Two scratches, two unknowns: contact angle and capillary speed of a solder melt

A model melt, standing for pure tin, wicks along straight V-shaped scratches in a model copper surface. The front positions below are made for this exercise and rounded as readings are. From them you will infer the contact angle θ and the capillary speed V = γ/η, where γ is surface tension and η is viscosity. Cover the text after each "Predict" until you have an answer.

THE DATA

Both scratches are 5 µm deep. Each wall makes a small angle α with the surface, so the half-opening angle is β = 90° − α. All angles in formulas are in radians. Scratch 1 has α₁ = 0.30 and scratch 2 has α₂ = 0.20. The melt is fed at z = 0 so that its contact lines stay at height h₀, the scratch depth, above the groove bottom. The front positions Z are:

t (s)    Z₁ (mm)    Z₂ (mm)
1        4.15       2.44
2        5.85       3.48
4        8.29       4.90

The standard errors are σ_Z = 0.03 mm for each front reading, σ_α = 0.002 for each wall angle and σ_h = 0.1 µm for the common depth. All these errors are independent.

Premises: the melt is Newtonian with constant γ, η and θ; the walls are smooth, inert and free of slip; the free surface carries no shear stress; gravity, inertia and the curvature along z are left out. After step 1, θ and α are small and leading order is kept.

STEP 1. WHEN DOES THE GROOVE PULL?

Let h(z,t) be the height of the contact lines above the groove bottom. They lie a distance h tan β either side of the centre plane. A circular meniscus that meets both walls at angle θ has curvature cos(θ+β)/(h tan β), counted positive when it is concave towards the gas. The liquid pressure relative to the gas is therefore

p = −γ cos(θ+β)/(h tan β).

Predict: for which angles does p fall towards a front where h goes to zero?

The cosine must be positive, so θ + β < 90°, or equally θ < α. At equality p is zero everywhere. Beyond it, p rises towards the shallow end and opposes the advance.

STEP 2. HOW EASILY DOES THE LIQUID FLOW?

Write q = θ/α. For small angles p = −γα²(1−q)/h, and the half-width is h/α. Let v be the distance from a contact line divided by the half-width, so v = 1 at the centre. Subtracting the wall height from the parabolic meniscus height gives the local depth

d = h v [q + (1−q)v/2].

Integrating over both halves gives the area A = h²(1+2q)/(3α). A layer of depth d carries the flux −p_z d³/(3η) per unit width, where subscripts z and t denote derivatives. The total is

Q = −2h⁴J p_z/(3ηα),
J(q) = q³/4 + 3q²(1−q)/10 + q(1−q)²/8 + (1−q)³/56.

Predict: which equation for h follows from A_t + Q_z = 0?

Since p_z = γα²(1−q)h_z/h², it is

(h²)_t = D (h² h_z)_z,
D = α² V M(q),
M(q) = 2(1−q)J(q)/(1+2q).

STEP 3. WHERE IS THE FRONT?

Try h = h₀H(s) with s = z/Z and Z² = k D h₀ t. The equation becomes

(H²H′)′ + k s H H′ = 0, with H(0) = 1 and H(1) = 0.

Predict: how can the unknown k be removed from this equation?

Set H = kF. Then (F²F′)′ + s F F′ = 0, and H(0) = 1 gives k = 1/F(0). Expand from the front in y = 1 − s as F = a₁y + a₂y² + …. The lowest order gives 2a₁² = a₁, so the advancing front has a₁ = 1/2. The next orders give

3a₂ + 1/2 = 0
6a₃ + 10a₂² + 2a₂ = 0
10a₄ + 32a₂a₃ + 3a₃ = 0
15a₅ + 46a₂a₄ + 24a₃² + 4a₄ = 0.

Stopping at a₅ and setting y = 1 gives k = 2.897. As a check, multiply the equation for F by s and integrate from 0 to 1. This yields F(0)³ = 3∫ s F² ds. For the truncated series the two sides are 0.04112 and 0.04112.

The front law is thus Z² = S t, with S = k h₀ α² V M(θ/α).

STEP 4. INFER θ

Fit Z = m√t by least squares: m = ΣZ√t/Σt and S = m². This gives S₁ = 17.2 mm²/s and S₂ = 6.01 mm²/s. Every reading lies within σ_Z of its fitted curve.

Predict: which combination of S₁ and S₂ is free of V?

Their ratio is:

S₁/S₂ = α₁²M(θ/α₁)/[α₂²M(θ/α₂)] = 2.86.

Could two contact angles fit it? Both scratches fill, so 0 ≤ θ < α₂. Put θ = α₂x/(1+x), move both terms of the ratio equation to one side and clear the positive denominators. A fifth-degree polynomial in x remains. With these data its coefficients from x⁰ to x⁴ are negative and that of x⁵ is positive. By Descartes' rule of signs there is one positive root, and x = 0 is not a root. Solving numerically gives

θ = 0.140 rad = 8.02 degrees.

STEP 5. INFER V

Insert θ into the law for scratch 1:

V = S₁/[k h₀ α₁² M(θ/α₁)] = 300 m/s.

The data fix the ratio γ/η. They do not separate γ from η, because the front law contains them in this ratio alone.

The contact angle θ is varied along the horizontal axis, and each curve shows the V that one scratch then requires, with its fitted S, its wall angle (α₁ = 0.30 or α₂ = 0.20) and h₀ = 5 µm held fixed. Either scratch alone allows a whole curve of pairs θ, V. The two curves cross at θ = 0.140 rad and V = 300 m/s, the one pair that fits both scratches.

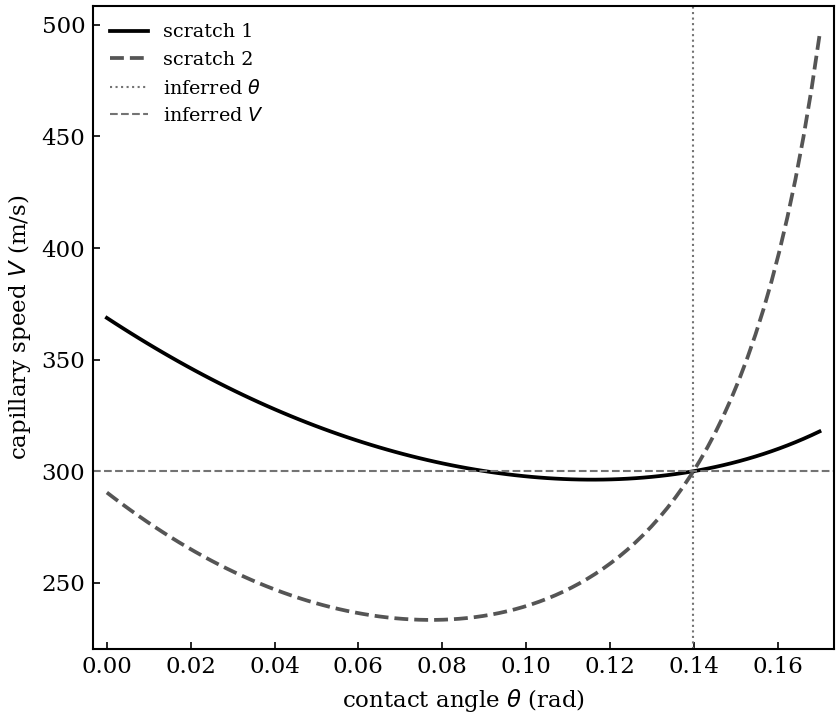

STEP 6. CARRY THE ERRORS THROUGH

Define the logarithmic sensitivity

L(q) = qM′/M = −q/(1−q) + qJ′/J − 2q/(1+2q).

Here L₁ = L(θ/α₁) = −0.152 and L₂ = L(θ/α₂) = −1.39.

Predict: by what fraction does S change when α alone changes by a small fraction δα/α?

The factor α² contributes 2 and M(θ/α) contributes −L, so the answer is (2−L)δα/α. For small errors in each scratch,

δS/S = δh₀/h₀ + δV/V + L δθ/θ + (2−L)δα/α.

Collect the errors particular to one scratch in e = δS/S − (2−L)δα/α. Subtracting the two equations removes both V and h₀:

δθ/θ = (e₁ − e₂)/(L₁ − L₂)
δV/V = (L₁e₂ − L₂e₁)/(L₁ − L₂) − δh₀/h₀.

The least-squares fit gives σ_S/S = 2σ_Z/(m√Σt). Adding independent terms in quadrature,

σ_e² = (2σ_Z)²/(m²Σt) + [(2−L)σ_α/α]²
(σ_θ/θ)² = (σ_e₁² + σ_e₂²)/(L₁−L₂)²
(σ_V/V)² = (L₂²σ_e₁² + L₁²σ_e₂²)/(L₁−L₂)² + (σ_h/h₀)².

With σ_e₁ = 1.5 % and σ_e₂ = 3.5 %, the results for the model are

θ = 0.140 ± 0.004 rad
V = 300 ± 8 m/s.

Predict: to sharpen θ, would you first improve the front readings or the wall angles?

Improve the wall angles: their terms make up the larger part of σ_e₁² + σ_e₂².

LAST QUESTION

A third scratch has α₃ = 0.10 and the same walls. Will it wick?

No. The inferred θ exceeds α₃ by more than five standard errors, so the condition θ + β < 90° fails for this scratch.